\section{Hot-electron peak temperature and linear cooling after an ultrashort pulse}

A laser pulse absorbed by the conduction electrons of a metal film raises their temperature, and the electrons then pass the energy to the lattice. We derive the heat capacities of the two subsystems and the rate of energy exchange between them, and from these the peak electron temperature, the full cooling curve, and the conditions under which that curve is a straight line.

\subsection{Premises and conventions}

The film occupies $0\le z\le L$ and is initially in equilibrium at the temperature $T_0$. Energies, heat capacities and powers are taken per unit volume. The absorbed fluence $F_a$ is the incident energy per unit area less the reflected and transmitted parts. The premises are the following.

\begin{enumerate}
\item At each instant the electrons have a Fermi--Dirac distribution at a temperature $T_e$, and the phonons have a Bose--Einstein distribution at a temperature $T_l$.
\item The electronic density of states $g$, counted per unit volume and energy with both spins included, is constant over a range of many $k_BT_e$ on either side of the Fermi level. The coupling of the electrons to the phonons is independent of electron energy over the same range.
\item The film stays solid at fixed volume. Its lattice energy is that of harmonic phonons whose largest energy $E_m$ satisfies $E_m\ll k_BT_0$. Electrons and lattice exchange energy by emission and absorption of single phonons, at the rates given by Fermi's golden rule.
\item The pulse is absorbed by the electrons, uniformly over the area and over the depth $L$, at a constant rate during the time $0<t<t_p$.
\item There is no diffusion of energy within the film, and no energy leaves it by conduction, radiation or particle emission.
\end{enumerate}

By premise 4 the absorbed power per unit volume is
\begin{equation}
S(t)=\frac{F_a}{L\,t_p}\quad\text{for } 0<t<t_p,\qquad S(t)=0\quad\text{otherwise}.
\label{eq:source}
\end{equation}
A uniform source acting on a uniform film with insulated faces creates no temperature gradient. The absence of diffusion in premise 5 is therefore consistent with premise 4 for any value of the thermal conductivity.

\subsection{Heat capacities}

Measure the electron energy $\varepsilon$ from the Fermi level. With the chemical potential at that level the occupation is
\begin{equation}
f(\varepsilon)=\frac{1}{e^{\varepsilon/k_BT_e}+1},\qquad 1-f(-\varepsilon)=f(\varepsilon).
\end{equation}
The second relation says that a hole at $-\varepsilon$ is as probable as an electron at $+\varepsilon$. For constant $g$ the electrons above the Fermi level are then as numerous as the holes below it, so the particle number is conserved and the chemical potential does not move with temperature. Electrons and holes contribute equally to the energy above the ground state, which is
\begin{equation}
u_e=2g\int_0^\infty \varepsilon f(\varepsilon)\,d\varepsilon
=2g\,(k_BT_e)^2\int_0^\infty\frac{x\,dx}{e^x+1}.
\end{equation}
Expanding the integrand in powers of $e^{-x}$ and integrating term by term gives $\sum_{j\ge1}(-1)^{j+1}/j^2=\pi^2/12$ for the last integral. The energy and the heat capacity $C_e=du_e/dT_e$ of the electrons are thus
\begin{equation}
u_e=\tfrac12\gamma T_e^2,\qquad C_e=\gamma T_e,\qquad \gamma=\frac{\pi^2}{3}\,g\,k_B^2 .
\label{eq:Ce}
\end{equation}

A phonon mode of energy $E$ at temperature $T$ has the mean occupation
\begin{equation}
n(E,T)=\frac{1}{e^{E/k_BT}-1}=\frac{k_BT}{E}-\frac12+\frac{E}{12\,k_BT}+\dots,
\label{eq:bose}
\end{equation}
where the expansion applies for $E\ll k_BT$. To leading order the mode energy $En$ increases by $k_B$ per unit rise in temperature. With $n_a$ atoms per unit volume and three modes per atom, the lattice heat capacity is the constant $C_l=3n_ak_B$.

\subsection{Energy exchange between electrons and lattice}

Consider the transitions between electron levels $\varepsilon$ and $\varepsilon+E$ that involve a phonon of energy $E$. Let $W(E)\,dE\,d\varepsilon$ be their golden-rule rate per unit volume before the occupation factors are applied. By premise 2, $W$ does not depend on $\varepsilon$. Emission requires a filled upper level and an empty lower level, and it carries the phonon factor $n_l+1$, where $n_l=n(E,T_l)$. Absorption requires the opposite occupations and carries the factor $n_l$. The net rate of phonon creation per unit volume and unit phonon energy is
\begin{equation}
\begin{split}
r(E)=W(E)\int_{-\infty}^{\infty}\Big\{&f(\varepsilon+E)\,[1-f(\varepsilon)]\,(n_l+1)\\
&-f(\varepsilon)\,[1-f(\varepsilon+E)]\,n_l\Big\}\,d\varepsilon .
\end{split}
\label{eq:net}
\end{equation}
Write $n_e=n(E,T_e)$ and $\Delta f=f(\varepsilon)-f(\varepsilon+E)$. Putting the Fermi functions over a common denominator gives the identities
\begin{equation}
f(\varepsilon+E)[1-f(\varepsilon)]=n_e\,\Delta f,\qquad
f(\varepsilon)[1-f(\varepsilon+E)]=(n_e+1)\,\Delta f .
\end{equation}
The braces in Eq.~\eqref{eq:net} therefore equal $[n_e(n_l+1)-(n_e+1)n_l]\,\Delta f=(n_e-n_l)\,\Delta f$. The integral of $\Delta f$ vanishes at $E=0$, and its derivative with respect to $E$ is $-\int f'(\varepsilon+E)\,d\varepsilon=1$, so the integral equals $E$. Hence $r=WE\,(n_e-n_l)$. Each phonon carries the energy $E$, and the power delivered to the lattice is
\begin{equation}
P=\int_0^{E_m}W(E)\,E^2\,[\,n(E,T_e)-n(E,T_l)\,]\,dE .
\end{equation}
From Eq.~\eqref{eq:bose},
\begin{equation}
n(E,T_e)-n(E,T_l)=\frac{k_B(T_e-T_l)}{E}\left[1-\frac{E^2}{12\,k_B^2T_eT_l}+\dots\right].
\end{equation}
When both temperatures are at least $T_0$, the second term in the bracket is at most $E_m^2/(12k_B^2T_0^2)$ in magnitude, which is small by premise 3. Keeping the leading term gives
\begin{equation}
P=G\,(T_e-T_l),\qquad G=k_B\int_0^{E_m}W(E)\,E\,dE .
\label{eq:G}
\end{equation}
The coupling constant $G$ is positive and independent of both temperatures.

\subsection{The energy balance}

By premise 5 the electron energy changes through $S$ and $P$, and the lattice energy through $P$. Equations~\eqref{eq:Ce} and \eqref{eq:G} then give the two-temperature equations
\begin{align}
\gamma T_e\,\frac{dT_e}{dt}&=S(t)-G\,(T_e-T_l),\label{eq:electrons}\\
C_l\,\frac{dT_l}{dt}&=G\,(T_e-T_l),\label{eq:lattice}
\end{align}
with $T_e=T_l=T_0$ at $t=0$. Adding them removes the exchange term, and integration to any time $t\ge t_p$ gives the conservation law
\begin{equation}
\tfrac12\gamma\,(T_e^2-T_0^2)+C_l\,(T_l-T_0)=\frac{F_a}{L}.
\label{eq:conservation}
\end{equation}

The difference $D=T_e-T_l$ obeys
\begin{equation}
\frac{dD}{dt}+G\left(\frac{1}{\gamma T_e}+\frac{1}{C_l}\right)D=\frac{S}{\gamma T_e}.
\label{eq:D}
\end{equation}
Multiplication by the positive integrating factor turns the left side into the time derivative of that factor times $D$. The right side is non-negative and $D(0)=0$, so $D\ge0$ at later times. Equation~\eqref{eq:lattice} then shows that $T_l$ does not decrease, and
\begin{equation}
T_e\ge T_l\ge T_0 .
\label{eq:order}
\end{equation}
This confirms the condition on the temperatures that was used to obtain Eq.~\eqref{eq:G}.

\subsection{The peak electron temperature}

Integrate Eq.~\eqref{eq:electrons} from the start of the pulse to a time $t\le t_p$:
\begin{equation}
\tfrac12\gamma\,(T_e^2-T_0^2)=\frac{F_a}{L}\,\frac{t}{t_p}-Q(t),\qquad
Q(t)=G\int_0^t(T_e-T_l)\,dt' .
\label{eq:during}
\end{equation}
Here $Q\ge0$ is the energy already handed to the lattice. The electron temperature is bounded at fixed $F_a$, so $Q(t_p)$ tends to zero as $t_p\to0$. In this limit the electrons hold the whole absorbed energy at the end of the pulse, and their temperature is
\begin{equation}
\boxed{\;T_{\max}=\sqrt{T_0^2+\frac{2F_a}{\gamma L}}\;}
\label{eq:Tmax}
\end{equation}
For $2F_a/(\gamma L)\ll T_0^2$, expansion of the root gives a rise $T_{\max}-T_0\simeq F_a/(\gamma T_0L)$, proportional to the fluence. In the opposite limit $T_{\max}\simeq\sqrt{2F_a/(\gamma L)}$. The peak then grows as the square root of the fluence, because the heat capacity increases in proportion to the temperature.

To find how short the pulse must be, we bound $Q(t_p)$. Since $Q\ge0$, Eq.~\eqref{eq:during} implies
\begin{equation}
T_e(t)\le T_*(t)=\sqrt{T_0^2+(T_{\max}^2-T_0^2)\,t/t_p}.
\end{equation}
Together with $T_l\ge T_0$ this gives $Q(t_p)\le Q_*$, where $Q_*=G\int_0^{t_p}(T_*-T_0)\,dt$. The substitution $dt=2t_pT_*\,dT_*/(T_{\max}^2-T_0^2)$ yields
\begin{equation}
\begin{split}
Q_*&=G\,t_p\left[\frac23\,\frac{T_{\max}^3-T_0^3}{T_{\max}^2-T_0^2}-T_0\right]\\
&=G\,t_p\,\frac{(T_{\max}-T_0)(2T_{\max}+T_0)}{3\,(T_{\max}+T_0)}
<\tfrac23\,G\,t_p\,T_{\max}.
\end{split}
\label{eq:Qstar}
\end{equation}
The highest temperature $T_{\rm pk}$ reached with a pulse of finite length is at least $T_e(t_p)$. It cannot exceed $T_{\max}$, because $T_e\le T_*$ during the pulse and $T_e$ does not rise afterwards. Equation~\eqref{eq:during} at $t=t_p$ reads $T_e^2=T_{\max}^2-2Q(t_p)/\gamma$, and so
\begin{equation}
T_{\max}^2\left(1-\frac{4\,t_p}{3\,\tau_c}\right)<T_{\max}^2-\frac{2Q_*}{\gamma}\le T_{\rm pk}^2\le T_{\max}^2,
\qquad \tau_c\equiv\frac{\gamma T_{\max}}{G}.
\label{eq:peakbounds}
\end{equation}
Equation~\eqref{eq:Tmax} therefore gives the peak when $t_p\ll\tau_c$. To first order in $t_p/\tau_c$ its relative error is at most $2t_p/(3\tau_c)$.

Without diffusion each depth evolves independently of the others, so the result extends to nonuniform absorption if $F_a/L$ is replaced by the local absorbed energy per unit volume. For a thick target with absorption depth $\delta$ that energy is $(F_a/\delta)\,e^{-z/\delta}$, whose integral over $z>0$ is $F_a$. The peak temperature at the surface is then Eq.~\eqref{eq:Tmax} with $L=\delta$, provided that premise 5 is imposed in spite of the gradient.

\subsection{The cooling curve}

We return to the uniform film and take the short-pulse limit, so that cooling starts at $t=0$ from $T_e=T_{\max}$ and $T_l=T_0$. With $S=0$, division of Eq.~\eqref{eq:electrons} by $\gamma T_e$ gives
\begin{equation}
\frac{dT_e}{dt}=-\frac{G}{\gamma}\left(1-\frac{T_l}{T_e}\right).
\label{eq:rate}
\end{equation}
The lattice temperature follows from Eqs.~\eqref{eq:conservation} and \eqref{eq:Tmax}:
\begin{equation}
T_l=T_0+\frac{T_{\max}^2-T_e^2}{2\Theta},\qquad \Theta\equiv\frac{C_l}{\gamma}.
\label{eq:Tl}
\end{equation}
The constant $\Theta$ is the temperature at which $\gamma T_e$ would equal $C_l$. The difference that drives the cooling is now a quadratic in $T_e$,
\begin{equation}
T_e-T_l=\frac{T_e^2+2\Theta T_e-2\Theta T_0-T_{\max}^2}{2\Theta}
=\frac{(T_e-T_f)(T_e+T_b)}{2\Theta},
\label{eq:factor}
\end{equation}
whose roots $T_f$ and $-T_b$ are given by
\begin{equation}
T_f=\sqrt{\Theta^2+2\Theta T_0+T_{\max}^2}-\Theta,\qquad T_b=T_f+2\Theta .
\label{eq:Tf}
\end{equation}
The quadratic is negative at $T_e=T_0$ and positive at $T_e=T_{\max}$, so $T_0<T_f<T_{\max}$. The electrons cool monotonically towards $T_f$. By Eq.~\eqref{eq:Tl} the lattice warms monotonically towards the same value, which is the final common temperature.

Insert Eq.~\eqref{eq:factor} into Eq.~\eqref{eq:rate} and separate the variables:
\begin{equation}
\begin{split}
dt&=-\frac{\gamma}{G}\,\frac{2\Theta\,T_e\,dT_e}{(T_e-T_f)(T_e+T_b)}\\
&=-\frac{\gamma}{G}\,\frac{\Theta}{\Theta+T_f}\left[\frac{T_f}{T_e-T_f}+\frac{T_b}{T_e+T_b}\right]dT_e .
\end{split}
\end{equation}
The partial fractions use $T_f+T_b=2(\Theta+T_f)$. Integration from $T_{\max}$ gives the time at which the electrons reach the temperature $T_e$:
\begin{equation}
t(T_e)=\frac{\gamma}{G}\,\frac{\Theta}{\Theta+T_f}
\left[T_f\ln\frac{T_{\max}-T_f}{T_e-T_f}+T_b\ln\frac{T_{\max}+T_b}{T_e+T_b}\right].
\label{eq:curve}
\end{equation}
Equations~\eqref{eq:Tl} and \eqref{eq:curve} solve the cooling problem for $T_f<T_e\le T_{\max}$.

\subsection{Linear cooling and the cooling time}

While $T_e\gg T_l$, the bracket in Eq.~\eqref{eq:rate} is close to unity. The power lost, $GT_e$, and the heat capacity, $\gamma T_e$, are then both proportional to $T_e$, and their ratio is constant. Integration gives
\begin{equation}
\boxed{\;T_e(t)\simeq T_{\max}-\frac{G}{\gamma}\,t=T_{\max}\left(1-\frac{t}{\tau_c}\right)\;}
\label{eq:linear}
\end{equation}
The slope $G/\gamma$ does not depend on the fluence. The line extrapolates to zero at the time already met in Eq.~\eqref{eq:peakbounds},
\begin{equation}
\boxed{\;\tau_c=\frac{\gamma T_{\max}}{G}=\frac1G\sqrt{\gamma^2T_0^2+\frac{2\gamma F_a}{L}}\;}
\label{eq:tauc}
\end{equation}
which grows as $\sqrt{F_a}$ when $T_{\max}\gg T_0$. On this line the temperature is halved at $t=\tau_c/2$. The electron energy varies as $(1-t/\tau_c)^2$ and is halved earlier, at $t=(1-1/\sqrt2)\,\tau_c$.

The error of the linear law can be bounded directly. Equation~\eqref{eq:rate} gives
\begin{equation}
t(T_e)=\frac{\gamma}{G}\int_{T_e}^{T_{\max}}\frac{dT}{1-T_l(T)/T},
\label{eq:integral}
\end{equation}
where $T_l(T)$ is Eq.~\eqref{eq:Tl} at the electron temperature $T$. Over the range of integration $0<T_l<T_f$ and $T\ge T_e$, so the integrand lies between $1$ and $1/(1-T_f/T_e)$. For $T_f<T_e<T_{\max}$ it follows that
\begin{equation}
t_{\rm lin}<t(T_e)<t_{\rm up},\qquad
t_{\rm lin}=\frac{\gamma}{G}\,(T_{\max}-T_e),\qquad
t_{\rm up}=\frac{t_{\rm lin}}{1-T_f/T_e}.
\label{eq:bounds}
\end{equation}
The linear law thus underestimates the time needed to reach $T_e$, by a fraction of that time smaller than $T_f/T_e$.

A wide linear range exists when $T_f\ll T_{\max}$. Setting $T_e=T_l=T_f$ in Eq.~\eqref{eq:Tl} and dropping the negative term $-T_f^2/(2\Theta)$ gives
\begin{equation}
\frac{T_f}{T_{\max}}<\frac{T_0}{T_{\max}}+\frac{T_{\max}}{2\Theta},
\label{eq:window}
\end{equation}
so it is sufficient that $T_0\ll T_{\max}\ll2\Theta$. The first inequality makes the electrons much hotter than the initial lattice. The second keeps the heated lattice much colder than the electron peak.

The same bound shows that $\tau_c$ is the time in which the energy is transferred, although the linear law ceases to apply before $\tau_c$ is reached. Let $T_c$ be the electron temperature at $t=\tau_c$. The upper bound in Eq.~\eqref{eq:bounds} becomes $T_{\max}(1-T_f/T_c)<T_{\max}-T_c$, which rearranges to
\begin{equation}
T_c^2<T_{\max}T_f,\qquad\text{or}\qquad
\frac{u_e(\tau_c)}{u_e(0)}<\frac{T_f}{T_{\max}}.
\label{eq:remaining}
\end{equation}
Here $u_e(0)$ is the electron energy just after the pulse. When $T_f\ll T_{\max}$, a small fraction of it remains at $\tau_c$. Conversely, the lower bound in Eq.~\eqref{eq:bounds} shows that more than a quarter remains at $\tau_c/2$.

As $T_e$ approaches $T_f$, the first logarithm in Eq.~\eqref{eq:curve} diverges while the second tends to a constant. The approach to equilibrium is therefore exponential:
\begin{equation}
T_e-T_f\propto e^{-t/\tau_\infty},\qquad
\tau_\infty=\frac{\gamma}{G}\,\frac{\Theta T_f}{\Theta+T_f}
=\frac1G\left(\frac{1}{\gamma T_f}+\frac{1}{C_l}\right)^{-1}.
\label{eq:tail}
\end{equation}
The last form agrees with the decay rate in Eq.~\eqref{eq:D} at $T_e=T_f$.

In summary, under premises 1--5 the peak temperature is given by Eq.~\eqref{eq:Tmax} when $t_p\ll\tau_c$. If in addition $T_0\ll T_{\max}\ll2\Theta$, the electrons cool at the constant rate $G/\gamma$ as long as $T_e\gg T_f$, and they give up most of their energy within the time $\tau_c$.

\subsection{Numerical illustration}

Take a gold film of thickness $L=20$~nm at $T_0=300$~K, which absorbs $F_a=0.5\ \mathrm{mJ\,cm^{-2}}$ from a pulse of length $t_p=100$~fs. We represent the film by a model metal that obeys premises 1--5 and has the assumed parameters
\begin{equation}
\begin{gathered}
\gamma=70\ \mathrm{J\,m^{-3}\,K^{-2}},\qquad
C_l=2.5 \times 10^{6}\ \mathrm{J\,m^{-3}\,K^{-1}},\\
G=2.5 \times 10^{16}\ \mathrm{W\,m^{-3}\,K^{-1}}.
\end{gathered}
\end{equation}
The results below belong to this model and are not measured properties of gold.

The absorbed energy density is $F_a/L=2.5 \times 10^{8}\ \mathrm{J\,m^{-3}}$. Equations~\eqref{eq:Tmax}, \eqref{eq:linear} and \eqref{eq:tauc} give
\begin{equation}
T_{\max}=2689\ \mathrm{K},\qquad
\frac{G}{\gamma}=357\ \mathrm{K\,ps^{-1}},\qquad
\tau_c=7.53\ \mathrm{ps}.
\end{equation}
The short-pulse condition is met, since $t_p/\tau_c=0.013$. By Eq.~\eqref{eq:Qstar} the fraction of the absorbed energy that reaches the lattice during the pulse is bounded by $1.5$\,\%. Equation~\eqref{eq:peakbounds} then places the peak for the finite pulse between $2669$~K and $2689$~K.

With $\Theta=3.57 \times 10^{4}$~K, the two ratios in Eq.~\eqref{eq:window} are $T_0/T_{\max}=0.112$ and $T_{\max}/(2\Theta)=0.0377$. The final temperature from Eq.~\eqref{eq:Tf} is $T_f=399$~K, so the peak rise of the electron temperature is $24$ times the final rise of the film temperature. The initial cooling rate from Eq.~\eqref{eq:rate} is $(G/\gamma)(1-T_0/T_{\max})=317\ \mathrm{K\,ps^{-1}}$. The table compares the cooling curve, Eq.~\eqref{eq:curve}, with the linear law and the upper bound of Eq.~\eqref{eq:bounds}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T_e/T_{\max}$ & $T_e$ (K) & $T_l$ (K) & $t_{\rm lin}$ (ps) & $t$ (ps) & $t_{\rm up}$ (ps)\\
\hline
$3/4$ & $2017$ & $344$ & $1.88$ & $2.19$ & $2.35$\\
$1/2$ & $1345$ & $376$ & $3.77$ & $4.60$ & $5.35$\\
$1/4$ & $672$ & $395$ & $5.65$ & $7.81$ & $13.89$\\
\hline
\end{tabular}
\end{center}

The linear law falls short of the time on the cooling curve by $14$\,\% in the first row and by $28$\,\% in the last, the difference growing as $T_l/T_e$ increases. Solving Eq.~\eqref{eq:curve} at $t=\tau_c$ gives $T_c=715$~K, below the bound $\sqrt{T_{\max}T_f}=1036$~K of Eq.~\eqref{eq:remaining}. By then the lattice has received the fraction $(T_{\max}^2-T_c^2)/(T_{\max}^2-T_f^2)=0.95$ of the energy that it finally gains. The remaining temperature difference decays with a time constant that tends to $\tau_\infty=1.10$~ps.

The cooling curve, Eq.~\eqref{eq:curve}, is compared in the figure with the linear law, Eq.~\eqref{eq:linear}, and with the lattice temperature, Eq.~\eqref{eq:Tl}, for the model film with $L=20$~nm, $T_0=300$~K and $F_a=0.5\ \mathrm{mJ\,cm^{-2}}$. The electron temperature at first falls almost linearly, somewhat more slowly than the line, which reaches zero at $\tau_c=7.53$~ps and is cut off there. As $T_e$ nears $T_l$ the curve bends into its exponential tail, and both temperatures approach $T_f=399$~K.

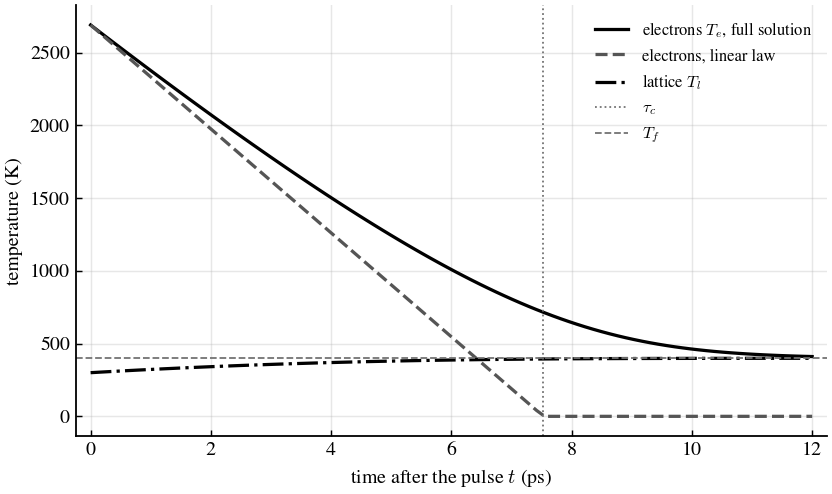

